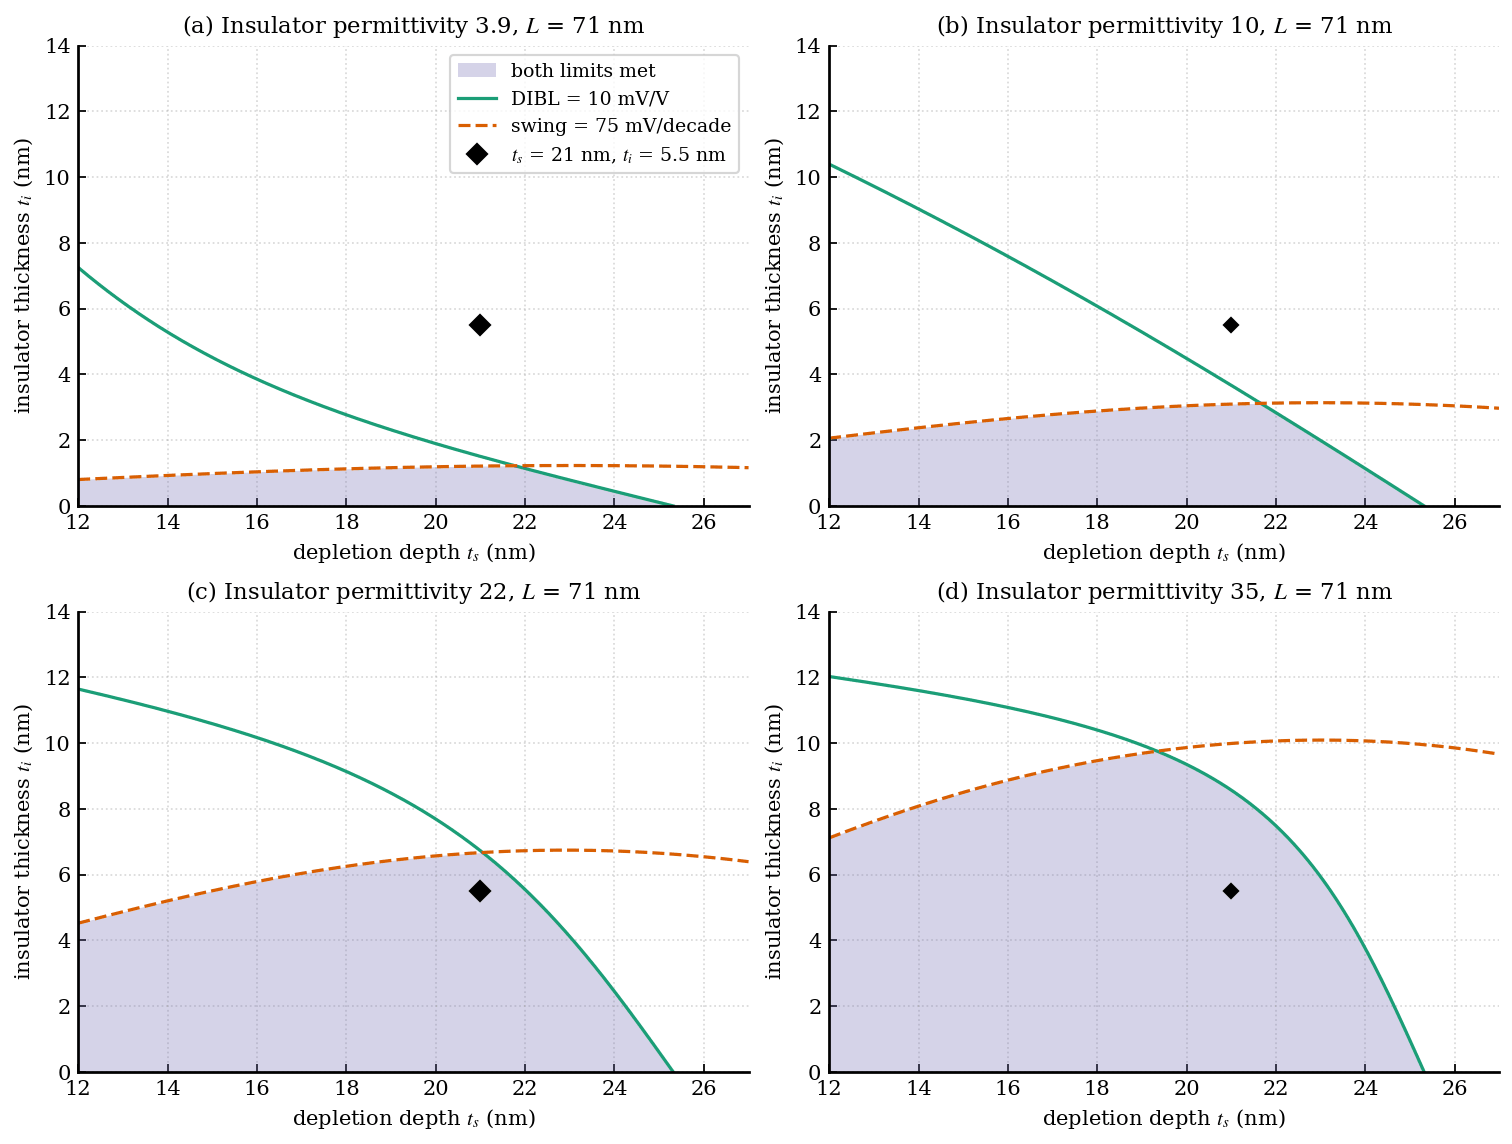

**Exercise.** The maps come from a model of a single-gate bulk transistor with a GaN-like semiconductor (permittivity 9.44) at 325 K and a channel length $L$ of 71 nm. The source potential and the barrier potential at threshold are held fixed.

To limit gate leakage, your process requires an insulator at least 8 nm thick, whichever material is used. The depletion depth $t_s$ varies by ±2 nm from device to device, and every device must meet both limits. Choose the insulator permittivity from the four shown, then the nominal $t_s$ that permits the thickest insulator. How thick may it be?

**Solution.**

*Material.* Compare the highest point of each shaded region with 8 nm. Only panel (d) reaches that thickness, so the permittivity must be 35.

*Depth.* All devices share one insulator thickness $t_i$, so the process occupies a horizontal segment 4 nm long. Slide this segment upwards inside the shaded region of (d) until its left end touches the dashed curve and its right end the solid one. This happens with the ends near $t_s = 16.4$ and 20.4 nm, at a height of about 9.0 nm.

**Choose permittivity 35 and nominal $t_s \approx 18.4$ nm; $t_i$ may then be up to about 9.0 nm.**

*Why not centre the process on the crossing?* The solid curve falls more steeply there than the dashed curve rises. With the nominal depth at the crossing, the deepest devices would lie near 21.3 nm, where the DIBL limit allows only about 8.3 nm. Moving about 1 nm shallower gains roughly 0.7 nm of insulator.

*Check on the shallow end.* The long-channel body factor is

$$m = 1+\frac{9.44\,t_i}{35\,t_s} = 1+\frac{9.44\times 9.0}{35\times 16.4}\approx 1.148.$$

Multiplying by the 325 K thermal limit, 64.5 mV/decade, gives 74.0 mV/decade. Capacitive division between gate and body therefore uses almost the whole allowance of 75; short-channel loss of gate control takes the remaining 1 mV/decade. Even that small share costs thickness: at this depth, a much longer channel would let $t_i$ rise towards 9.9 nm, where $m$ alone uses up the allowance.

Time and hardware: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
